\section*{Question: How many mobile atoms does my cell need for a 100~eV argon impact?}

I run classical molecular dynamics of $\mathrm{Ar^+}$ hitting $\mathrm{SiO_2}$ covered by a fluorocarbon film. The ion is a classical particle that starts outside the range of the surface forces with a kinetic energy of 100~eV. The bottom layer of the cell is frozen, all other atoms are mobile, and no thermostat removes heat.

For four cell sizes I averaged the temperature rise $\Delta T$ over many impacts, with a separate set of impacts for each size. I kept the runs in which the argon left again and every mobile atom stayed. The values below are made for this exercise and rounded to whole kelvins. The standard errors $\sigma$ of the means include the rounding.

\begin{center}
\begin{tabular}{rrr}
mobile atoms $N$ & $\Delta T$ (K) & $\sigma$ (K)\\ \hline
1000 & 304 & 6\\
2000 & 159 & 3\\
4000 & 80 & 2\\
8000 & 44 & 1
\end{tabular}
\end{center}

The impact stage uses a coarse time step, and I suspect that its integration error heats the cell too. Before and after that stage I measure the temperature in long windows with a fine time step, where the total energy is constant. How much of the ion's energy ends up as heat, how large is the spurious heating, and what is the smallest cell that keeps the mean rise below 50~K?

\section*{Answer}

Both heat sources follow from your table, because they depend differently on $N$. The heat from the impact is shared among all mobile atoms, while an integration error that adds the same energy to each atom gives a rise independent of $N$. A straight-line fit of $\Delta T$ against $1/N$ separates them.

\subsection*{Energy and temperature of a harmonic cell}

Take the cell to be harmonic in both measuring windows, with the frozen layer holding it in place. It then has $3N$ normal modes of nonzero frequency. For mode $j$, with mass-weighted coordinate $q_j$ and frequency $\omega_j$, the equation of motion $\ddot q_j=-\omega_j^2q_j$ gives
\begin{equation}
\frac{d}{dt}\left(q_j\dot q_j\right)=\dot q_j^2-\omega_j^2q_j^2 .
\end{equation}
The motion is bounded, so the long-time average of the left side is zero. The mean kinetic energy $\overline{\dot q_j^2}/2$ therefore equals the mean potential energy $\omega_j^2\overline{q_j^2}/2$, and each is half the energy of the mode.

Define the temperature by the mean kinetic energy of the mobile atoms, $\overline{K}=\tfrac32NkT$, where $k$ is the Boltzmann constant. The vibrational energy, measured from the potential minimum, is twice $\overline K$:
\begin{equation}
E_{\mathrm{vib}}=3NkT .
\end{equation}

\subsection*{Energy balance of one impact}

The impact may break and form bonds, so the cell can end in a different potential minimum. Let $W$ be the energy of the final minimum minus that of the initial one. Let $E_i$ be the kinetic energy of the incoming ion and $E_r$ that of the departing argon, both taken outside the range of the surface forces. Let the integration error add an energy $u$ per mobile atom, with the same $u$ in all cells. The frozen atoms do not move, so they take up no energy. The balance is
\begin{equation}
3Nk\,\Delta T=E_{\mathrm{dep}}+Nu,\qquad E_{\mathrm{dep}}=E_i-E_r-W .
\end{equation}
Here $E_{\mathrm{dep}}$ is the heat that the impact itself leaves in the cell, including any released by reactions. Averaging over impacts keeps the form of this equation. From here on, $E_{\mathrm{dep}}$ without further mark is the mean over the kept runs, taken to be the same for all four cell sizes. Division by $3Nk$ gives the line
\begin{equation}
\Delta T=\frac{A}{N}+B,\qquad A=\frac{E_{\mathrm{dep}}}{3k},\qquad B=\frac{u}{3k}.
\end{equation}

If $u$ were zero, each row would give the heat directly as $3kN\Delta T$. Your rows give 78.6, 82.2, 82.7 and 91.0~eV. These values rise with $N$, as the term $Nu$ with positive $u$ requires.

\subsection*{The fit}

Write $x_i=1/N_i$, $y_i=\Delta T_i$ and $w_i=1/\sigma_i^2$, and define the sums
\begin{equation}
\begin{aligned}
S_0&=\sum_i w_i, & S_1&=\sum_i w_ix_i, & S_2&=\sum_i w_ix_i^2,\\
S_y&=\sum_i w_iy_i, & S_{xy}&=\sum_i w_ix_iy_i, & D&=S_0S_2-S_1^2 .
\end{aligned}
\end{equation}
Setting the derivatives of $\chi^2=\sum_iw_i(y_i-Ax_i-B)^2$ with respect to $A$ and $B$ to zero gives
\begin{equation}
AS_2+BS_1=S_{xy},\qquad AS_1+BS_0=S_y ,
\end{equation}
with the solution
\begin{equation}
A=\frac{S_0S_{xy}-S_1S_y}{D},\qquad B=\frac{S_2S_y-S_1S_{xy}}{D}.
\end{equation}
The determinant $D$ is positive because the $x_i$ are not all equal.

\subsection*{How the errors carry through}

Both results are linear in the data, $A=\sum_ia_iy_i$ and $B=\sum_ib_iy_i$, with
\begin{equation}
a_i=\frac{w_i(S_0x_i-S_1)}{D},\qquad b_i=\frac{w_i(S_2-S_1x_i)}{D}.
\end{equation}
Take the errors of the four means to be independent, with zero mean and variances $\sigma_i^2=1/w_i$. Then
\begin{equation}
\mathrm{var}\,A=\sum_ia_i^2\sigma_i^2
=\frac{S_0^2S_2-2S_0S_1^2+S_0S_1^2}{D^2}=\frac{S_0}{D}.
\end{equation}
The same expansion for $\sum_ib_i^2\sigma_i^2$ and $\sum_ia_ib_i\sigma_i^2$ gives
\begin{equation}
\mathrm{var}\,B=\frac{S_2}{D},\qquad \mathrm{cov}(A,B)=-\frac{S_1}{D}.
\end{equation}
The covariance is negative: errors that make the line steeper tend to lower its intercept. For your data the correlation coefficient is −0.780.

Multiplying $A$, $B$ and their standard errors by $3k$ gives the two inferred parameters:
\begin{equation}
\begin{aligned}
E_{\mathrm{dep}}&=(77.6\pm1.40)\ \mathrm{eV},\\
u&=(1.64\pm0.351)\ \mathrm{meV\ per\ mobile\ atom}.
\end{aligned}
\end{equation}
So the mean heat left by an impact equals 77.6\,\% of the ion's energy. The difference of 22.4~eV is the mean of $E_r+W$. The temperatures cannot divide it between the departing argon and the changed structure, since $E_r$ and $W$ enter the balance only as a sum.

Your suspicion about the time step is supported: $u$ lies 4.7 standard errors above zero. In the largest cell it adds 13.1~eV in total.

\subsection*{Two checks on the fit}

The first and last rows alone determine the slope:
\begin{equation}
E_{\mathrm{dep}}=3k\,\frac{y_1-y_4}{x_1-x_4},\qquad
\sigma_E=3k\,\frac{\sqrt{\sigma_1^2+\sigma_4^2}}{x_1-x_4}.
\end{equation}
They give $(76.8\pm1.80)$~eV. This differs from the fitted value by less than its own standard error.

The fit leaves $\chi^2=1.41$ with $4-2=2$ degrees of freedom. For Gaussian errors the probability of a value at least this large is $e^{-\chi^2/2}=0.49$, so the data give no reason to reject the line.

\subsection*{The smallest cell}

Consider first a run without integration error. The mean rise is then $E_{\mathrm{dep}}/(3Nk)$, and keeping it below a limit $\delta T$ requires
\begin{equation}
N>N_0=\frac{E_{\mathrm{dep}}}{3k\,\delta T}.
\end{equation}
With $\delta T=50$~K this gives $N_0=6005\pm108$. The relative error of $N_0$ equals that of $E_{\mathrm{dep}}$.

With your present time step, the spurious rise $B=6.33$~K uses up part of the limit. The condition $A/N+B<\delta T$ has a solution if $B<\delta T$, and it then reads
\begin{equation}
N>N_u=\frac{A}{\delta T-B}=\frac{E_{\mathrm{dep}}}{3k\,\delta T-u}.
\end{equation}
The derivatives are $\partial N_u/\partial A=1/(\delta T-B)$ and $\partial N_u/\partial B=N_u/(\delta T-B)$. To first order in the errors,
\begin{equation}
\sigma_{N_u}=\frac{\sqrt{\mathrm{var}\,A+2N_u\,\mathrm{cov}(A,B)+N_u^2\,\mathrm{var}\,B}}{\delta T-B}.
\end{equation}
The result is $N_u=6876\pm140$. Dropping the covariance would give an error of 247 instead, which is too large because the errors of $A$ and $B$ partly cancel.

The central estimate of the smallest cell is thus 6876 mobile atoms with the present time step, and 6005 if the integration error is removed. To leave a margin for the errors, test a rounder size, $N=7500$. The line predicts a mean rise of 46.4 K there, with the standard error
\begin{equation}
\sigma_{\Delta T}=\sqrt{\frac{\mathrm{var}\,A}{N^2}+\frac{2\,\mathrm{cov}(A,B)}{N}+\mathrm{var}\,B}=0.91\ \mathrm{K}.
\end{equation}
The prediction plus two standard errors is 48.2~K, which is below your limit. I would use this size with the present time step.

The plot below shows the mean rise against $N$ near the limit of 50 K, with $A$ and $B$ held at their fitted values, and the two rows of your table that fall in this range. The curve without integration error crosses the limit at $N_0=6005$, while the one for your present time step stays higher by $B$ and crosses only at $N_u=6876$. At the suggested size of 7500 mobile atoms, both curves are below the limit.

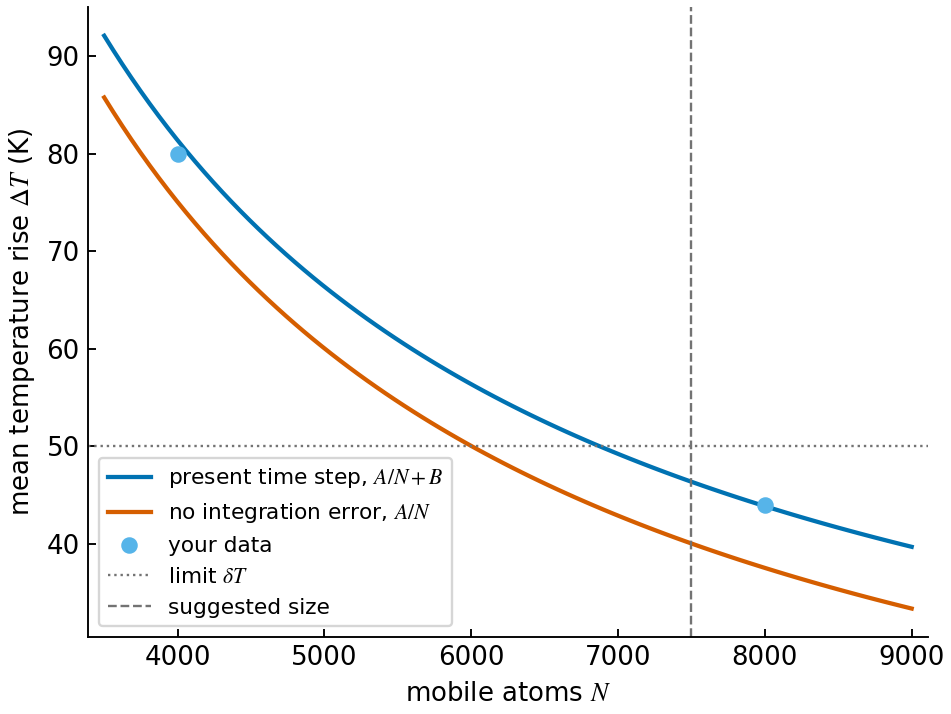

\subsection*{If every single impact must stay below the limit}

The sizes above limit the mean rise. A single impact can retain more heat than the mean. If $E_r+W\ge0$ in every run, no impact retains more than $E_i$, and with the same $u$ in every run it suffices that
\begin{equation}
N>\frac{E_i}{3k\,\delta T-u}.
\end{equation}
The fitted $u$ makes the right side $8858\pm275$. The condition on $W$ matters: a reaction that lowers the potential minimum by more than $E_r$ makes the heat retained in that impact larger than $E_i$.

\subsection*{Errors shared by all rows}

The standard errors above do not cover a mistake common to all four cells. Two such mistakes can be followed through the fit:

\begin{itemize}
\item \textbf{A common shift of all $\Delta T$.} Since $\sum_ia_i=0$ and $\sum_ib_i=1$, a shift $\varepsilon$ changes $B$ by $\varepsilon$ and leaves $A$ alone. It changes $u$ by $3k\varepsilon$ and does not affect $E_{\mathrm{dep}}$.
\item \textbf{Frozen atoms included in $N$.} Suppose that the temperatures were computed with the correct number of mobile atoms, but that the $N$ in the table includes the frozen ones. If these make up the same fraction $f$ of every cell, each $N$ is too large by the factor $1/(1-f)$. The fitted $A$ and $E_{\mathrm{dep}}$ are then too large by that factor, while $B$ and $u$ are unchanged.
\end{itemize}

So check the atom count before you rely on the inferred heat: a constant offset in the temperature rise drops out of $E_{\mathrm{dep}}$, but a wrong $N$ combined with correct temperatures does not.